# Trap-assisted tunnelling at a deep level in germanium: margin comments

**The statement.** A deep trap lies in a uniform field of magnitude $F$. Tunnelling adds $G$ times the ordinary thermal emission rate $e_0$, so the total is $e_0(1+G)$. The saddle-point value is

$$G=2\sqrt{3\pi}\,\frac{F}{F_0}\,e^{(F/F_0)^2},\qquad F_0=\frac{\sqrt{24\,m\,(kT)^3}}{q\hbar}.$$

Here $q>0$ is the elementary charge and $m$ the tunnelling mass. The saddle energy must lie well above $kT$, and it must lie below the trap depth by several widths of the saddle peak.

**Comment 1: what is being counted.** Measure energy downwards from the conduction-band edge at the trap, and call it $\varepsilon$. The trap lies at $\varepsilon=E_t$. An electron is first excited thermally to $\varepsilon$ and then tunnels out at that energy. Excitation to $\varepsilon$ instead of to the edge saves the energy $\varepsilon$, which gives a Boltzmann gain $e^{\varepsilon/kT}$. The premise is that the emission rate per interval of $x=\varepsilon/kT$ equals $e_0\,e^{x}P(x)$, where $P$ is the barrier factor.

Above the edge, $x<0$ and $P=1$. This part integrates to $e_0$, which is the "1" in $1+G$. Below the edge, the part from $x=0$ to $X=E_t/kT$ gives the tunnelling enhancement

$$I=\int_0^X e^{x}P(x)\,dx .$$

The formula for $G$ is the saddle-point value of $I$.

**Comment 2: where the 24 comes from.** At distance $s$ from the trap the barrier height is $\varepsilon-qFs$. The semiclassical barrier factor, with its prefactor set to one, is

$$P=\exp\!\left[-\frac{2}{\hbar}\int_0^{\varepsilon/qF}\!\sqrt{2m(\varepsilon-qFs)}\,ds\right]=\exp\!\left[-\frac{4\sqrt{2m}\,\varepsilon^{3/2}}{3\hbar qF}\right].$$

Write $f=F/F_0$ and $x_0=3f^2$. The definition of $F_0$ turns the full exponent into

$$\phi(x)=x-\frac{2x^{3/2}}{3\sqrt{x_0}} .$$

Its derivative $1-\sqrt{x/x_0}$ vanishes at $x_0$, so the saddle energy is $3f^2kT$. There $\phi=x_0/3=f^2$ and $\phi''=-1/(2x_0)$. The peak is a Gaussian of standard deviation $\sqrt{2x_0}$ and area

$$\sqrt{4\pi x_0}\;e^{f^2}=2\sqrt{3\pi}\,f\,e^{f^2}.$$

**Comment 3: what "well inside" means.** Put $x=x_0u$. The exponent becomes $x_0\left(u-\tfrac23u^{3/2}\right)$, so $x_0$ is the large parameter of Laplace's method. For fixed $X/x_0>1$, the ratio $I/G$ tends to 1 as $x_0\to\infty$. At finite $x_0$, the peak must stand several widths $\sqrt{2x_0}$ from both $0$ and $X$.

**Comment 4: the smallest model.** Take one trap level and one tunnelling mode in one dimension. The band edge is $-qFs$ for all $s$, and the trap sits at $s=0$. With

$$E_\theta=\left(\frac{q^2F^2\hbar^2}{2m}\right)^{1/3},\qquad z=\frac{\varepsilon}{E_\theta},\qquad p=\frac{E_\theta}{kT},$$

the Schrödinger equation gives the density at the trap as $\mathrm{Ai}^2(z)$, up to a factor independent of energy. Also $x=pz$ and $p^3=12f^2$.

For large positive $z$, $\mathrm{Ai}^2(z)\to e^{-4z^{3/2}/3}/(4\pi\sqrt z)$, and the exponential is the $P$ of Comment 2. The saddle lies at $z_0=p^2/4$. Choose the model's barrier factor as $4\pi\sqrt{z_0}\,\mathrm{Ai}^2(z)=2\pi p\,\mathrm{Ai}^2(z)$. Its leading asymptotic form then agrees with $P$ at the saddle. Let the energy range be unlimited:

$$G_{\rm model}=2\pi p^2L(p),\qquad L(p)=\int_{-\infty}^{\infty}\mathrm{Ai}^2(z)\,e^{pz}\,dz .$$

**Comment 5: the integral in closed form.** The function $w=\mathrm{Ai}^2$ obeys $w'''=4zw'+2w$, by $\mathrm{Ai}''=z\,\mathrm{Ai}$. Multiply by $e^{pz}$ and integrate by parts. The boundary terms vanish for $p>0$, and

$$4pL'=(p^3-2)L\quad\Rightarrow\quad L=C\,p^{-1/2}e^{p^3/12}.$$

To find $C$, let $p\to0$. For large negative $z$, $w$ is $1/(2\pi\sqrt{|z|})$ plus an oscillating part whose integral converges. The smooth part gives

$$\int_0^\infty\frac{e^{-ps}}{2\pi\sqrt s}\,ds=\frac{1}{2\sqrt{\pi p}},$$

so $C=1/(2\sqrt\pi)$. Therefore

$$G_{\rm model}=\sqrt\pi\,p^{3/2}e^{p^3/12}=2\sqrt{3\pi}\,f\,e^{f^2}.$$

The model reproduces the saddle-point formula exactly, at every field.

**Comment 6: which part depends on the counting.** The smooth density $1/(2\pi\sqrt{|z|})$ for $z<0$ is the classical one, inversely proportional to speed. Its thermal integral is $1/(2\sqrt{\pi p})$. The ratio of quantum to classical thermal density at the trap is therefore $e^{f^2}$, without the factor $2\sqrt{3\pi}f$. The exponential is common to both quantities. The prefactor belongs to the choice of barrier factor, which in $G$ has unit prefactor at the saddle.

**Comment 7: numbers for a germanium junction.** The compiled gap of germanium is 0.66 eV at 300 K (Wing 2021). A nickel-related level is assumed at midgap, so $E_t=$ 0.330 eV and $X=$ 12.8. The tunnelling mass is assumed to be 0.1 free-electron masses. These assumptions give $F_0=$ 0.0233 V/nm. The results are the model's, for a short-range trap potential, a uniform field and final states at every energy in the range.

| $F$ (V/nm) | $x_0$ | $G$, saddle formula | $I$, integral from 0 to $X$ | $G/I$ |
|---|---|---|---|---|
| 0.01 | 0.551 | 3.16 | 2.49 | 1.27 |
| 0.03 | 4.96 | 41.3 | 38.9 | 1.06 |
| 0.06 | 19.8 | 1.18 × 10⁴ | 1290 | 9.13 |

In the first row the saddle lies less than $kT$ below the edge, and the Gaussian spills over the lower limit. In the last row the saddle lies beyond the trap level. The integrand then rises throughout the allowed range, and the formula counts energies that the range excludes.

The saddle formula $G$ is compared with the integral $I$ from 0 to $X$ as the field varies, for the midgap level at 300 K and a tunnelling mass of 0.1 free-electron masses. The two curves lie close together at intermediate fields, and $G$ pulls away above $I$ as the saddle nears the trap level, which it reaches at the marked field of 0.0481 V/nm.

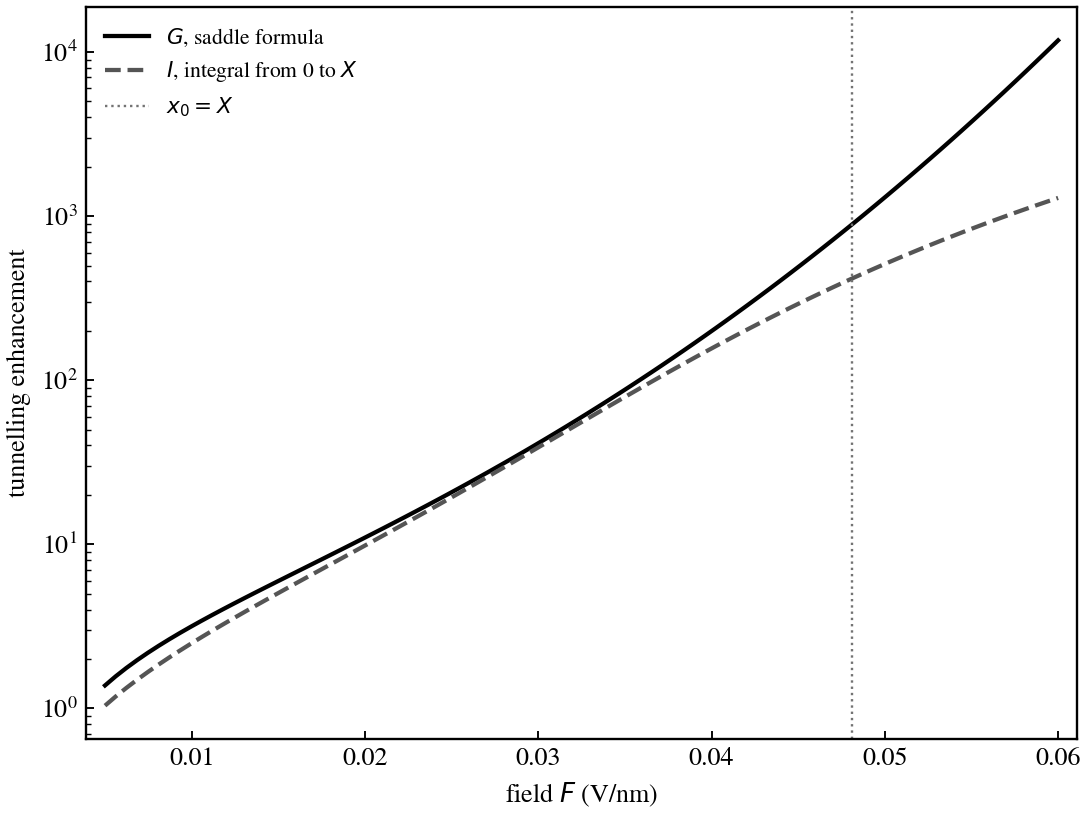

In the middle row the saddle stands 1.58 widths from the lower limit and 2.48 widths from the upper one. For this field $p=$ 2.71, and direct integration of the Airy model gives 41.3, the saddle-formula value. The fraction of that integral between $x=0$ and $x=X$ is 0.914. The remainder comes from the model's unlimited range. The density ratio of Comment 6 is 5.23.

**Comment 8: from emission to leakage.** Let $e_n$ and $e_p$ be the electron and hole emission rates of the trap, and set capture to zero in the depleted region. In steady state the occupied fraction is $e_p/(e_n+e_p)$, and each trap generates pairs at the rate

$$U=\frac{e_ne_p}{e_n+e_p}.$$

If tunnelling multiplies both rates by $1+I$, it multiplies $U$, and with it the trap-generated leakage, by $1+I$. At midgap with equal assumed masses for both carriers, this factor is 39.9 in the middle row.

If tunnelling enhances electron emission alone and the two zero-field rates are equal, the factor is

$$\frac{2(1+I)}{2+I}<2,$$

which is 1.95 for the same field. The slower, unenhanced step then limits the leakage.